# Mass corrections and g factors of a diatomic molecule: limits and scaling

## 1. Premises

I take a neutral, nonrelativistic diatomic molecule AB with nuclear masses $M_A,M_B$, nuclear charges $Z_Ae,Z_Be$ and $N=Z_A+Z_B$ electrons of mass $m_e$. By an atomic mass I mean $M_i+Z_im_e$, with no binding energy. The nuclear and atomic reduced masses are

$$\frac1{\mu_n}=\frac1{M_A}+\frac1{M_B},\qquad \frac1\mu=\frac1{M_A+Z_Am_e}+\frac1{M_B+Z_Bm_e}.$$

The weights $w_i=\mu_n/M_i$ add to one. The $z$ axis runs from A to B and the origin is the nuclear centre of mass, so at separation $R$ the nuclei sit at $z_A=-w_AR$ and $z_B=w_BR$.

The clamped-nucleus states $|k\rangle$ are chosen real. The state $|0\rangle$ is a nondegenerate $^1\Sigma^+$ state with gaps $\Delta_k(R)=E_k-E_0>0$, and sums over $k$ cover all other states, continuum included. The electronic orbital angular momentum $\mathbf L$ refers to the origin, and $\partial_R$ is taken at fixed electron coordinates. I work to first order in $m_e/M_i$ and assume that the vibrational and rotational quanta are small compared with every gap. Section 6 lifts the gap condition in a model.

## 2. The relation

With radial momentum $P$ and total angular momentum $\mathcal J$, the nuclear kinetic energy is

$$\frac{P^2}{2\mu_n}+\frac{(\mathcal J_x-L_x)^2+(\mathcal J_y-L_y)^2}{2\mu_nR^2}.$$

Its off-diagonal part linear in the nuclear momenta is

$$V_{k0}=-\frac{i\hbar}{\mu_n}\langle k|\partial_R|0\rangle P-\frac{\mathcal J_x\langle k|L_x|0\rangle+\mathcal J_y\langle k|L_y|0\rangle}{\mu_nR^2}.$$

The first term reaches $\Sigma^+$ states and the second reaches $\Pi$ states, so they do not interfere in the second-order energy $-\sum_k|V_{k0}|^2/\Delta_k$. Axial symmetry makes the $L_x$ and $L_y$ sums equal, and $\mathcal J_x^2+\mathcal J_y^2=\hbar^2J(J+1)$ in a $\Sigma$ state. I define

$$n_r=\frac{2}{m_eR^2}\sum_k\frac{|\langle k|L_x|0\rangle|^2}{\Delta_k},\qquad n_v=\frac{2\hbar^2}{m_e}\sum_k\frac{|\langle k|\partial_R|0\rangle|^2}{\Delta_k}.\tag{1}$$

The operator acting on $R$ times the radial wavefunction is then

$$H=-\frac{\hbar^2}{2\mu_n}\frac{d}{dR}(1+\beta_n)\frac{d}{dR}+\frac{\hbar^2J(J+1)}{2\mu_nR^2}(1+\alpha_n)+U(R),\tag{2}$$

with $\alpha_n=-m_en_r/\mu_n$ and $\beta_n=-m_en_v/\mu_n$. The potential $U$ collects the clamped-nucleus energy and all corrections free of nuclear momenta, including the diagonal adiabatic term, mass polarisation and terms from reordering $P$.

I define the rotational $g$ factor by writing the magnetic moment as $g_r(e/2m_p)\mathcal J$, with $m_p$ the proton mass. For rotation about $x$ at angular velocity $\dot\theta$, the leading angular momentum is $\mu_nR^2\dot\theta$. The nuclei contribute the moment $\tfrac12e\dot\theta R^2n_0$, where

$$n_0=Z_Aw_A^2+Z_Bw_B^2.$$

The electrons feel the perturbation $-\dot\theta L_x$ and acquire $\langle L_x\rangle=m_eR^2n_r\dot\theta$. Multiplying by $-e/2m_e$ gives their moment, $-\tfrac12e\dot\theta R^2n_r$. This fixes $g_r$, and I define the vibrational factor $g_v$ by the same expression with $n_v$:

$$g_{r,v}=g^{\rm nuc}-\frac{m_p}{\mu_n}n_{r,v},\qquad g^{\rm nuc}=\frac{m_p}{\mu_n}n_0=m_p\mu_n\left(\frac{Z_A}{M_A^2}+\frac{Z_B}{M_B^2}\right).\tag{3}$$

To pass to atomic masses I put $x_i=Z_im_e/M_i$, so that $\mu_n/\mu=\sum_iw_i/(1+x_i)$. Inverting the series gives

$$\frac{\mu}{\mu_n}=1+\nu-w_Aw_B(x_A-x_B)^2+O(x^3),\qquad \nu=\sum_iw_ix_i=\frac{m_e}{m_p}g^{\rm nuc}.$$

Operator (2) keeps its form with $\mu,\alpha,\beta$ in place of $\mu_n,\alpha_n,\beta_n$ if $(1+\alpha)/\mu=(1+\alpha_n)/\mu_n$, and likewise for $\beta$. Therefore

$$\alpha=\alpha_n+\nu+\left[\nu\alpha_n-w_Aw_B(x_A-x_B)^2\right]+\dots\tag{4}$$

The bracket is of second order in $m_e/M_i$. Dropping it leaves the Herman–Asgharian relation,

$$\boxed{\alpha(R)=\frac{m_e}{m_p}g_r(R),\qquad \beta(R)=\frac{m_e}{m_p}g_v(R).}\tag{5}$$

The nuclear part common to both $g$ factors is the term that converts nuclear into atomic masses. Replacing $\mu_n$ by $\mu$ inside (3) changes (5) at second order.

## 3. Dimensions and the size of the electronic sum

The quantity $\hbar^2/(m_e\Delta_k)$ is a squared length, so $n_r$ and $n_v$ are pure numbers. The clamped-nucleus problem has the Bohr radius $a_0$ and the hartree $E_h$ as its scales, and the nuclear masses enter (1) through the position of the origin. Writing $n$ for either sum and $f=n_0-n$, I obtain

$$g=\frac{m_p}{\mu_n}f\!\left(\frac R{a_0},Z_A,Z_B,w_A\right),\qquad \alpha=\frac{m_e}{\mu_n}f_r,\qquad \beta=\frac{m_e}{\mu_n}f_v.$$

The proton mass comes from the unit of magnetic moment and cancels in $\alpha$ and $\beta$. Multiplying both nuclear masses by $\lambda$ divides $g$, $\alpha$ and $\beta$ by $\lambda$.

Let $U$ have its minimum at $R_e$ with curvature $K$, and put $\omega=\sqrt{K/\mu}$ and $B=\hbar^2/(2\mu R_e^2)$. With the coefficients evaluated at $R_e$, the mass corrections change these to $\omega(1+\beta/2)$ and $B(1+\alpha)$. In terms of $\kappa=(m_e/\mu_n)^{1/4}$, at fixed electronic structure, $\hbar\omega$ scales as $\kappa^2E_h$ and $B$ as $\kappa^4E_h$. Since $\alpha$ and $\beta$ scale as $\kappa^4$, the vibrational shift scales as $\kappa^6E_h$ and the rotational shift as $\kappa^8E_h$.

To first order the effective reduced mass in (2) is $\mu_n+m_en$, while $\mu=\mu_n+m_en_0$. Positive gaps give $n\ge0$ and hence $g\le g^{\rm nuc}$. The ratio $n/n_0$ sorts the regimes:

| Electronic sum | $g$ factor | Effective reduced mass |
|---|---|---|
| $n\ll n_0$ | $g^{\rm nuc}(1-n/n_0)$ | near the nuclear value |
| $n=n_0/2$ | $g^{\rm nuc}/2$ | midway between nuclear and atomic |
| $n=n_0$ | $0$ | the atomic value |
| $n\gg n_0$ | $-(m_pn/\mu_n)(1-n_0/n)$ | above the atomic value |

The errors of the nuclear and atomic choices are $m_en$ and $m_e|n-n_0|$. The atomic choice is the closer one when $g<g^{\rm nuc}/2$, which includes every negative $g$.

## 4. The ratio of the nuclear masses

Raising $w_A$ by $\delta$ at fixed $R$ moves the origin by $R\delta$ towards B. With $\mathbf p$ the total electronic momentum and $\boldsymbol\rho$ the sum of the electron positions, the operators change as

$$L_x\to L_x+\delta\,Rp_y,\qquad \partial_R\to\partial_R+\frac{i}{\hbar}\delta\,p_z.$$

The commutator of the electronic Hamiltonian with $\boldsymbol\rho$ gives $\langle k|\mathbf p|0\rangle=(im_e/\hbar)\Delta_k\langle k|\boldsymbol\rho|0\rangle$. For local potentials the Thomas–Reiche–Kuhn rule, $\sum_k|\langle k|p_y|0\rangle|^2/\Delta_k=Nm_e/2$ and its counterpart for $p_z$, fixes the terms in $\delta^2$.

In the cross terms the gap cancels and closure applies. For rotation I use $[L_x,\rho_y]=i\hbar\rho_z$, and for vibration $2\sum_k\langle0|\rho_z|k\rangle\langle k|\partial_R|0\rangle=d\langle\rho_z\rangle/dR$. The results are

$$n_r\to n_r-2\delta\frac{\langle\rho_z\rangle}{R}+N\delta^2,\qquad n_v\to n_v-2\delta\frac{d\langle\rho_z\rangle}{dR}+N\delta^2,$$

$$n_0\to n_0-2\delta\frac{Z_Az_A+Z_Bz_B}{R}+(Z_A+Z_B)\delta^2.$$

Neutrality cancels the quadratic terms in $f$. With the dipole moment $D=e(Z_Az_A+Z_Bz_B-\langle\rho_z\rangle)$, positive when B is the positive end,

$$f(w_A+\delta)=f(w_A)-2q\delta,\qquad q_r=\frac{D}{eR},\quad q_v=\frac1e\frac{dD}{dR}.\tag{6}$$

So $f$ is linear in $w_A$. Calling its end values $f_A=f(1)$ and $f_B=f(0)$, I have

$$g=m_p\left(\frac{f_A}{M_A}+\frac{f_B}{M_B}\right),\qquad f_B-f_A=2q.$$

For $M_A\ll M_B$ and $f_A\ne0$, the light nucleus sets $g\simeq m_pf_A/M_A$, with relative correction $f_BM_A/(f_AM_B)$. The opposite limit follows by exchanging the labels. The crossover lies at $M_A/M_B=|f_A/f_B|$.

Around equal masses the same line reads

$$f=f(\tfrac12)-q\,\frac{M_B-M_A}{M_A+M_B}.$$

A change of mass ratio can therefore reverse the sign of $g$ if $|q|>|f(\tfrac12)|$, and the zero then coincides with the crossover. For $q=0$ the product $\mu_ng$ is the same for all isotopologues.

## 5. The internuclear distance

### Small distance

I place the centre of mass at the centre of nuclear charge, $w_A=Z_B/N$; equation (6) supplies other mass ratios. Then $n_0=Z_AZ_B/N$. About this origin the nuclear attraction has no term linear in $R$, and its $R^2$ term has parts of angular momentum $l=0$ and $l=2$.

I assume that the state tends to a nondegenerate $^1S$ state of the united atom with a finite gap, and that it has the differentiable expansion

$$|0\rangle=|S\rangle+R^2\left(|\chi_0\rangle+|\chi_2\rangle\right)+o(R^2).$$

I also assume that the united-atom sums $T_l=\sum_k|\langle k|\chi_l\rangle|^2/\Delta_k$ are finite and that the limit can be taken term by term.

The operator $L_x$ annihilates $|S\rangle$ and $|\chi_0\rangle$ and commutes with the united-atom Hamiltonian. On the axial function $|\chi_2\rangle$ it multiplies the squared norm by $\hbar^2l(l+1)/2=3\hbar^2$. The radial derivative gives $2R(|\chi_0\rangle+|\chi_2\rangle)$. Inserting both in (1),

$$n_r\simeq\frac{6\hbar^2T_2}{m_e}R^2,\qquad n_v\simeq\frac{8\hbar^2(T_0+T_2)}{m_e}R^2.$$

Both $g$ factors start from the positive value $m_pZ_AZ_B/(N\mu_n)$, which corresponds to nuclear masses. They fall quadratically, with the coefficient for $g_v$ at least $4/3$ of that for $g_r$. The crossover length for rotation, defined by equating the quadratic term to $n_0$, is $[m_en_0/(6\hbar^2T_2)]^{1/2}$.

### Large distance

I first evaluate (1) for one electron in an axial harmonic well centred at $z_0(R)$, with frequencies $\omega_1=\omega_2=\omega_\perp$ and $\omega_3=\omega_\parallel$. A prime denotes $d/dR$.

The part $-z_0p_y$ of $L_x$ excites one transverse quantum. The remainder excites one transverse and one axial quantum, with amplitude of modulus $\hbar|\omega_\parallel-\omega_\perp|/(2\sqrt{\omega_\parallel\omega_\perp})$. The derivative $\partial_R$ excites one axial quantum through $z_0'$, and two quanta of mode $i$ with amplitude of modulus $|\omega_i'|/(2\sqrt2\,\omega_i)$. Dividing the squares by the gaps gives

$$n_r=\frac{z_0^2}{R^2}+\frac{\hbar(\omega_\parallel-\omega_\perp)^2}{2m_eR^2\omega_\parallel\omega_\perp(\omega_\parallel+\omega_\perp)},\qquad n_v=z_0'^2+\sum_i\frac{\hbar\,\omega_i'^2}{8m_e\omega_i^3}.\tag{7}$$

My model of separated atoms has $Z_A=Z_B=1$, each nucleus binding one distinguishable electron isotropically at frequency $\omega_a$. I set $a=e^2/(4\pi\varepsilon_0m_e\omega_a^2)$, $\ell^2=\hbar/(m_e\omega_a)$ and $u=a/R^3$. The displacements $\boldsymbol\xi_A,\boldsymbol\xi_B$ of the electrons from their nuclei interact through the dipolar energy

$$m_e\omega_a^2u\,(\xi_{Ax}\xi_{Bx}+\xi_{Ay}\xi_{By}-2\xi_{Az}\xi_{Bz}).$$

The combinations $(\boldsymbol\xi_A\pm\boldsymbol\xi_B)/\sqrt2$ form two axial wells with squared frequencies $\omega_a^2(1+cu)$, where $c=(1,1,-2)$ and $c=(-1,-1,2)$. They are stable for $u<1/2$.

The one-quantum terms of (7) add up to $(z_A^2+z_B^2)/R^2=n_0$ and cancel the nuclear part. With $\sigma_\pm=\sqrt{1\pm u}$ and $\tau_\pm=\sqrt{1\mp2u}$, what remains is

$$f_r=-\frac{9\ell^2u^2}{2R^2}\sum_\pm\frac{1}{\sigma_\pm\tau_\pm(\sigma_\pm+\tau_\pm)^3},\qquad f_v=-\frac{9\ell^2u^2}{32R^2}\sum_c\frac{c^2}{(1+cu)^{5/2}}.$$

The last sum covers all six modes. Odd powers of $u$ cancel between the two wells, leaving

$$f_r=-\frac98\frac{\ell^2a^2}{R^8}\left[1+\frac{49}{16}u^2+O(u^4)\right],\qquad f_v=-\frac{27}{8}\frac{\ell^2a^2}{R^8}\left[1+\frac{105}{8}u^2+O(u^4)\right].$$

In this model both $g$ factors approach zero from below as $R^{-8}$, the masses become atomic, and $\beta/\alpha\to3$. The displayed correction to $f_v$ equals its leading term at $R/a^{1/3}=$ 1.54.

At $R/a^{1/3}=$ 1.26, where $u=1/2$, one axial gap closes and the premise of an isolated state ends. On approach, $f_v$ diverges as $(1-2u)^{-5/2}$ and $f_r$ as $(1-2u)^{-1/2}$.

## 6. The vibrational quantum against the gap

To vary the gap freely I couple the bond displacement $Q=R-R_e$ to one electronic coordinate $\zeta$, whose well follows the bond with slope $s$:

$$H=\frac{P^2}{2\mu_n}+\frac12KQ^2+\frac{p_\zeta^2}{2m_e}+\frac12m_e\Omega^2(\zeta-sQ)^2.$$

The clamped-nucleus potential is $KQ^2/2$ plus a constant, the gap is $\Delta=\hbar\Omega$, and (7) gives $n_v=s^2$. I define $\omega_n=\sqrt{K/\mu_n}$, $\eta=\omega_n/\Omega$ and $\epsilon=m_es^2/\mu_n=-\beta_n$. A normal mode of squared frequency $t\omega_n^2$ satisfies $(1-t)(1-\eta^2t)=\epsilon t$, with roots

$$t_\pm=\frac{1+\eta^2+\epsilon\pm\sqrt{[(1-\eta)^2+\epsilon][(1+\eta)^2+\epsilon]}}{2\eta^2}.$$

**Large gap, $\eta\ll1$.** The vibration is the lower root,

$$t_-=\frac1{1+\epsilon}-\frac{\epsilon\eta^2}{(1+\epsilon)^3}+O(\eta^4).$$

The first term corresponds to the mass $\mu_n+m_en_v$ and reproduces (2) to first order in $\epsilon$. At fixed gap, $\eta^2$ and $\epsilon$ both scale as $\kappa^4$, so the correction $\epsilon\eta^2$ has the same order as the bracket in (4).

**Small gap, $\eta\gg1$.** The vibration is the upper root, $t_+=1+\epsilon/\eta^2+O(\eta^{-4})$. The electronic inertia drops out and the nuclear mass returns.

**Resonance, $\eta=1$.** Here $t_\pm=1+\epsilon/2\pm\sqrt{\epsilon+\epsilon^2/4}$, so the shift is of order $\sqrt\epsilon$. The nearest branch point of the roots lies at $\epsilon=-(1-\eta)^2$. The expansion in $\epsilon$ at fixed $\eta$ therefore converges for $|1-\eta|>\sqrt\epsilon$.

Outside that window the vibrational root is $t=1-\epsilon/(1-\eta^2)+O(\epsilon^2)$. Referred to the atomic reduced mass, it gives at first order

$$\beta_{\rm eff}=\nu-\frac{\epsilon}{1-\eta^2}=\beta-\frac{\epsilon\eta^2}{1-\eta^2}.\tag{8}$$

The static value $\beta=\nu-\epsilon$ is the one in (5). Below resonance, the frequency-dependent term equals it in magnitude at

$$\eta_\times^2=\frac{|\beta|}{|\beta|+\epsilon}.\tag{9}$$

The closer the cancellation between the nuclear and electronic parts of $g_v$, the smaller is the $\eta$ at which this crossover occurs.

## 7. The rotational quantum number

I put $X=J(J+1)$ and follow the minimum of $U+\hbar^2X(1+\alpha)/(2\mu R^2)$, assuming $b=BX/(KR_e^2)\ll1$. The centrifugal force $2BX/R_e$ stretches the bond by $2bR_e$ and lowers the energy by $2B^2X^2/(KR_e^2)$. Using $KR_e^2=(\hbar\omega)^2/(2B)$, and keeping $\alpha$ in the term linear in $X$, the minimum lies above $U(R_e)$ by

$$BX+\alpha BX-\frac{4B^3X^2}{(\hbar\omega)^2}+\dots$$

The mass correction is the larger of the two corrections at small $X$, and stretching is the larger beyond

$$X_\times=\frac{|\alpha|(\hbar\omega)^2}{4B^2}\simeq|f_r|\,\frac{m_eKR_e^4}{\hbar^2}.\tag{10}$$

At this point $b=|\alpha|/2$, so the crossover lies inside the range of the expansion. The reduced mass has cancelled: at leading order, scaling both nuclear masses together leaves the crossover at the same $J$.

## 8. Numbers for a model molecule

All numbers in this section belong to a model molecule. I take A as $^{12}\mathrm C$ and B as $^{16}\mathrm O$, with $Z_A=$ 6, $Z_B=$ 8 and given atomic masses of 12 amu and 15.9949 amu. The rotational factor is an assumed parameter, $g_r=$ −0.3 at $R_e$. The reduced masses are $\mu_n=$ 6.85433 amu and $\mu=$ 6.85621 amu. Equations (3) to (5) give:

| Quantity | Value |
|---|---|
| nuclear part $g^{\rm nuc}$ | 0.504 |
| electronic part $g_r-g^{\rm nuc}$ | −0.804 |
| $n_0$ | 3.43 |
| $n_r$ | 5.47 |
| mass conversion $\nu$ | 2.74 × 10⁻⁴ |
| $\alpha_n$, for nuclear masses | −4.38 × 10⁻⁴ |
| $\alpha$, for atomic masses | −1.63 × 10⁻⁴ |
| bracket in (4) | −1.20 × 10⁻⁷ |

With $n_r/n_0=$ 1.60, the model molecule lies beyond the zero of $g_r$ in the table of Section 3. Its rotational reduced mass exceeds the atomic one by 2.04 electron masses. Changing from nuclear to atomic masses reduces the magnitude of the correction by a factor of 2.68.

For the model's isotopologue with $^{13}\mathrm C$ as A, of given atomic mass 13.0034 amu, $w_A$ changes by $\delta=$ −0.0198. At the same $R$, equation (6) gives

$g_r^{(13)}=$ −0.287 + 0.00556 $q_r$.

The first term is the scaling with $1/\mu_n$. The second makes the pair of isotopic $g$ factors a measure of $D/(eR)$, including its sign.

For energy scales I return to the lighter isotopologue and add four assumed parameters: $R_e=$ 1.1 Å, $\hbar\omega=$ 0.25 eV, a single gap $\Delta=$ 8 eV for the radial coupling, and $g_v=$ −0.2. 

The rotational constant is $B/h=$ 60.9 GHz, and $\alpha$ shifts it by −9.95 MHz. Equation (10) gives $X_\times=$ 40.2, or $J=$ 5.9 when $J$ is treated as continuous.

For vibration, $\beta=$ −1.09 × 10⁻⁴ shifts the quantum by −0.0136 meV. The parameters of Section 6 are $\epsilon=$ 3.83 × 10⁻⁴ and $\eta=$ 0.0313, outside the resonance window of half-width $\sqrt\epsilon=$ 0.0196 around $\eta=1$. The frequency-dependent term in (8) is 0.34 percent of $|\beta|$. By (9) it would equal $|\beta|$ at $\eta_\times=$ 0.470, which requires lowering the gap to 0.532 eV.

The vibrational mass correction stays close to the static value $|\beta|$ of (5) well beyond the model molecule's $\eta=$ 0.0313, doubles at $\eta_\times=$ 0.470, and then rises steeply as the frequency-dependent term of (8) takes over. I plot that term and the magnitude of the exact correction, $(\mu/\mu_n)t_- - 1$, against $\eta$ below the resonance window, holding $\epsilon=$ 3.83 × 10⁻⁴ and $\nu=$ 2.74 × 10⁻⁴ fixed.

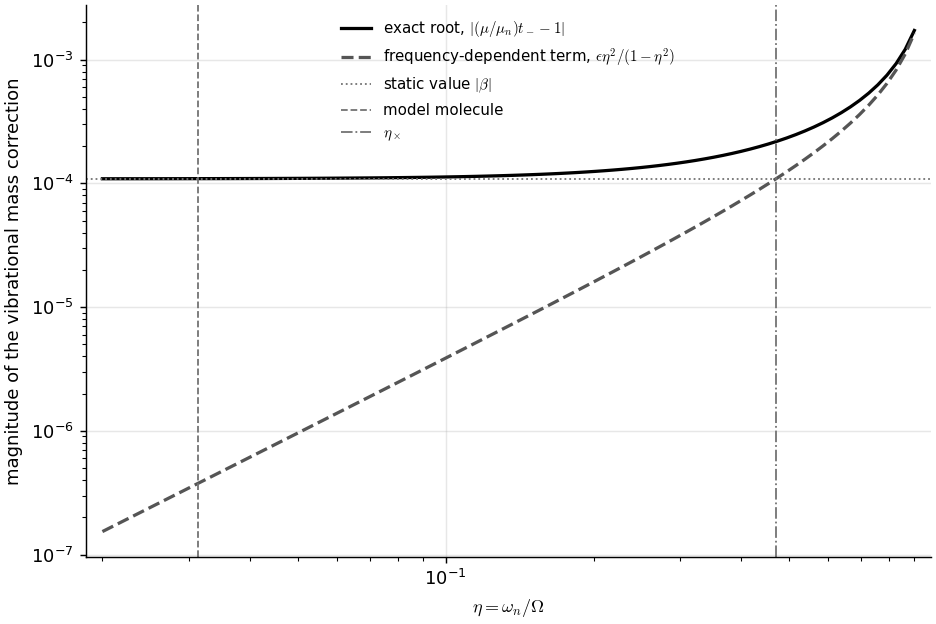

